# Zn fronts in Sn-doped InP: donor density and transport product from one profile

A Zn acceptor profile diffusing into n-type InP ends in a step whose height is the donor density $N$. The rise behind the step carries the transport product of the Zn interstitials. This page derives both statements and then inverts a profile.

## Premises and conventions

- $x$ points into the substrate. $C_s$ is the density of substitutional acceptors Zn$_s^-$, $C_i$ that of interstitial donors Zn$_i^+$ (charge number $m=1$), and $p$ the hole density.
- Sn gives a uniform density $N$ of immobile, fully ionised donors. The substrate starts free of Zn.
- The reaction $\mathrm{Zn}_i^+ + V_{\mathrm{In}}^0 \rightleftharpoons \mathrm{Zn}_s^- + 2h^+$ is in local equilibrium at fixed temperature and vacancy density, so $C_i = B\,C_s p^2$.
- Holes are nondegenerate and carry no net current. Interstitials move with diffusivity $D_i$, and $C_i \ll C_s$ and $C_i \ll p$ wherever $p>0$.
- The crystal is locally neutral and minority holes are neglected: $p = C_s - N$ for $C_s > N$, and $p = 0$ otherwise.

## The effective diffusivity

Zero hole current and the Einstein relation fix the field: $qE/k_BT = p'/p$, with a prime for $d/dx$. The interstitial flux is therefore

$$J = -D_i\left(C_i' - C_i\frac{p'}{p}\right) = -D_i\,p\left(\frac{C_i}{p}\right)' = -BD_i\,p\,(C_s p)' .$$

Since $N$ is uniform, $p' = C_s'$. With $K = BD_i$,

$$J = -D_{\rm eff}\,C_s', \qquad D_{\rm eff} = K\,(C_s-N)(2C_s-N) \quad (C_s>N),$$

and $D_{\rm eff}=0$ for $C_s<N$.

## Why the step has height $N$

Write $J = -\Phi'$ with

$$\Phi = \int_0^p K\,u(2u+N)\,du = K\left(\tfrac23 p^3 + \tfrac12 N p^2\right).$$

A finite flux requires a continuous $\Phi$. Ahead of the front $\Phi = 0$, so $p \to 0$ and $C_s \to N$ on approaching the front from behind. Ahead of it there is no flux, and the density keeps its initial value of zero. The profile thus drops from $N$ to $0$ at the front position $x_f$.

Now let the front move at constant speed $v$ with a profile of fixed shape. Conservation gives $J = vC_s$. With the distance behind the front $s = x_f - x$,

$$K\,p(2p+N)\frac{dp}{ds} = v(p+N).$$

Separating and integrating from $p=0$ at $s=0$ gives

$$F \equiv p^2 - Np + N^2\ln\!\left(1+\frac pN\right) = \frac{v s}{K}. $$

Near the front, $F \to p^2/2$, which is the square-root law

$$p^2 = \frac{2v\,(x_f-x)}{K}.$$

The difference is $F - p^2/2 = \int_0^p u^2/(u+N)\,du$, which lies between $0$ and $p^3/(3N)$. The square-root law therefore requires $p \ll N$.

## The inverse problem

The following readings are made up for this exercise and rounded as data are. The source is ramped so that the front keeps its speed and the profile its shape. The front lies at $x_a =$ 2000 nm after 1800 s and at $x_b =$ 4000 nm after 3600 s. The profile is taken at the later time:

| Reading | Depth (nm) | $C_s$ (cm$^{-3}$) |
|---|---|---|
| 1 | 3900 | 2.62 × 10¹⁸ |
| 2 | 3000 | 3.81 × 10¹⁸ |
| 3 | 3500 | 3.32 × 10¹⁸ |

Each density has a standard error of 2 × 10¹⁶ cm$^{-3}$ and each front position one of 10 nm. These errors are independent; times and reading depths are taken as error-free.

**Task.** Find $N$ and $K$ from readings 1 and 2, and test the model on reading 3.

### Step 1: speed and distances

The speed is $v = (x_b-x_a)/(t_b-t_a) =$ 1.11 nm/s. Readings 1 and 2 lie $s_1 =$ 100 nm and $s_2 =$ 1000 nm behind the front.

### Step 2: the donor density

Insert $p_i = C_i^{\rm r} - N$, where $C_i^{\rm r}$ is the acceptor density in reading $i$:

$$F_i = (C_i^{\rm r}-N)^2 - N(C_i^{\rm r}-N) + N^2\ln\frac{C_i^{\rm r}}{N}.$$

Dividing the two profile equations removes $v$ and $K$:

$$\frac{F_1}{F_2} = \frac{s_1}{s_2}.$$

This has one root. To see it, write $F_i=\int_N^{C_i^{\rm r}} g\,dc$ with $g=(c-N)(2c-N)/c$. Because $g$ vanishes at $c=N$, $\partial_N\ln F_i$ is the $g$-weighted mean of

$$\partial_N \ln g = -\frac{1}{c-N}-\frac{1}{2c-N},$$

which increases with $c$. The mean is thus lower for reading 1 than for reading 2, and $F_1/F_2$ falls steadily with $N$, from $(C_1^{\rm r}/C_2^{\rm r})^2$ at $N\to0$ to zero at $N\to C_1^{\rm r}$. Here $s_1/s_2 =$ 0.100 lies below the upper value 0.473, so the root exists:

**$N =$ 2.00 × 10¹⁸ cm$^{-3}$.**

Taking reading 1 itself for $N$ would give a value too high by 30.9 %.

### Step 3: the transport product

From reading 2, $K = v s_2/F_2$:

**$K = BD_i =$ 4.99 × 10⁻⁴⁸ cm$^8$/s.**

At reading 2 this means $D_{\rm eff} =$ 5.07 × 10⁻¹¹ cm$^2$/s.

### Step 4: the unused reading

With these parameters the profile equation predicts 3.31 × 10¹⁸ cm$^{-3}$ at reading 3. The difference from the datum is smaller than the datum's standard error.

### A trap

Applied to readings 1 and 2, the square-root law gives $N =$ 2.07 × 10¹⁸ cm$^{-3}$ and $K =$ 7.34 × 10⁻⁴⁸ cm$^8$/s. This $K$ is 1.47 times the result of step 3. The cause is $p/N =$ 0.903 at reading 2, which violates $p\ll N$. Use the full $F$ there.

What does the square-root law get wrong away from the front? The plot gives the depth at which each acceptor density occurs, for the full profile and for the square-root law, both with $N =$ 2.00 × 10¹⁸ cm$^{-3}$, $K =$ 4.99 × 10⁻⁴⁸ cm$^8$/s and the front at 4000 nm. Both have the same step from 0 to $N$ at the front, the flat part of the curves, but at higher densities the square-root law places a given density too close to the front, while the full profile follows the readings.

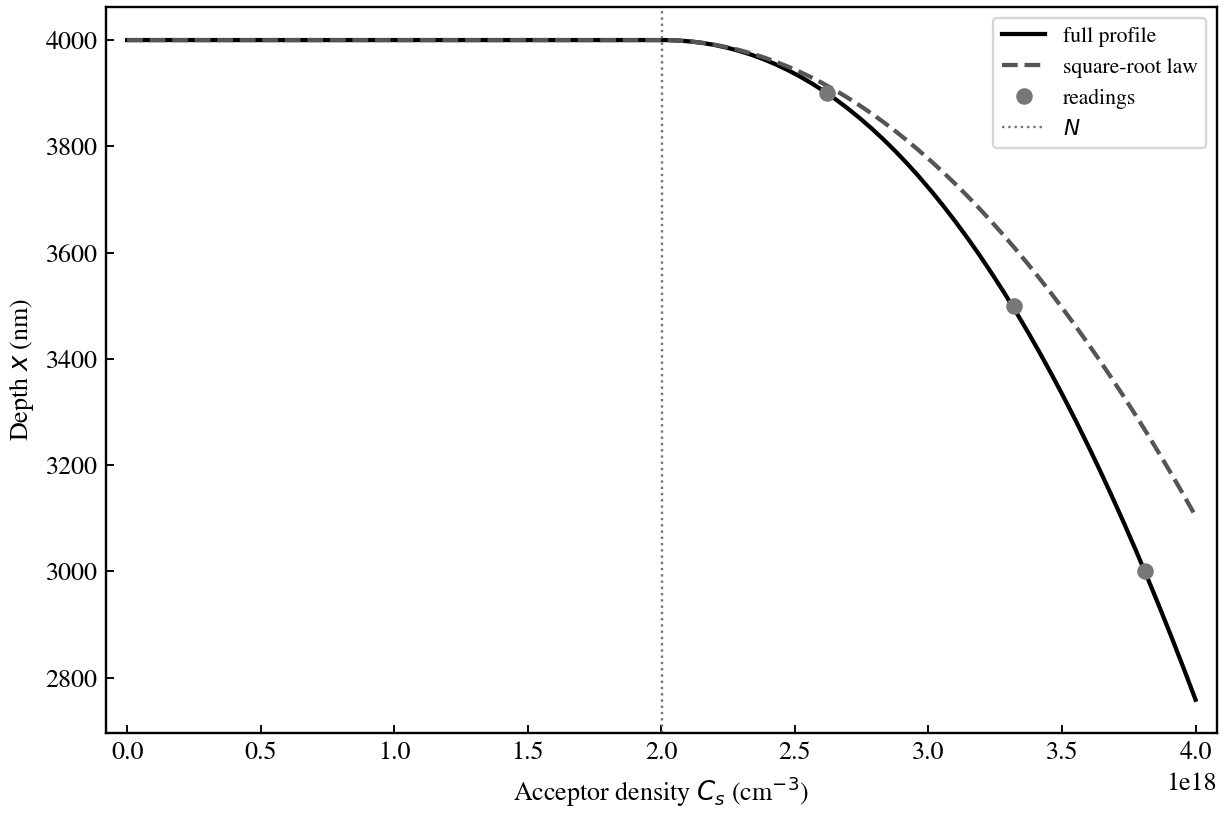

## How the errors carry through

Define the logarithmic derivatives

$$a_i = \frac{\partial \ln F_i}{\partial C_i^{\rm r}} = \frac{(C_i^{\rm r}-N)(2C_i^{\rm r}-N)}{C_i^{\rm r}F_i},$$

$$b_i = \frac{\partial \ln F_i}{\partial N} = \frac{2N\ln(C_i^{\rm r}/N) - 3(C_i^{\rm r}-N)}{F_i}.$$

An error $\delta x_b$ shifts both distances by the same amount. Differentiating $\ln F_1 - \ln F_2 = \ln s_1 - \ln s_2$ gives, to first order,

$$\delta N = \frac{a_1\,\delta C_1^{\rm r} - a_2\,\delta C_2^{\rm r} - \left(\frac1{s_1}-\frac1{s_2}\right)\delta x_b}{b_2-b_1}.$$

The root argument in step 2 showed $b_2 > b_1$, so the denominator is positive. From $\ln K = \ln v + \ln s_2 - \ln F_2$,

$$\frac{\delta K}{K} = \frac{\delta x_b-\delta x_a}{x_b-x_a} + \frac{\delta x_b}{s_2} - a_2\,\delta C_2^{\rm r} - b_2\,\delta N .$$

Insert $\delta N$ before adding squares, because $\delta N$ contains the same data errors as the other terms. Raising each datum by one standard error gives:

| Datum raised | $\delta N/N$ (%) | $\delta K/K$ (%) |
|---|---|---|
| $C_1^{\rm r}$ | 1.55 | 3.97 |
| $C_2^{\rm r}$ | −0.541 | −3.78 |
| $x_b$ | −2.04 | −3.71 |
| $x_a$ | 0 | −0.500 |

The square root of the summed squares in each column gives the standard errors: 2.6 % for $N$ and 6.6 % for $K$. In absolute terms,

- $N =$ 2.00 × 10¹⁸ ± 5.2 × 10¹⁶ cm$^{-3}$
- $K =$ 4.99 × 10⁻⁴⁸ ± 3.3 × 10⁻⁴⁹ cm$^8$/s

The largest contribution to the error of $N$ comes from the front position $x_b$: its shift is a larger fraction of $s_1$ than of $s_2$, and the ratio $s_1/s_2$ sets $N$.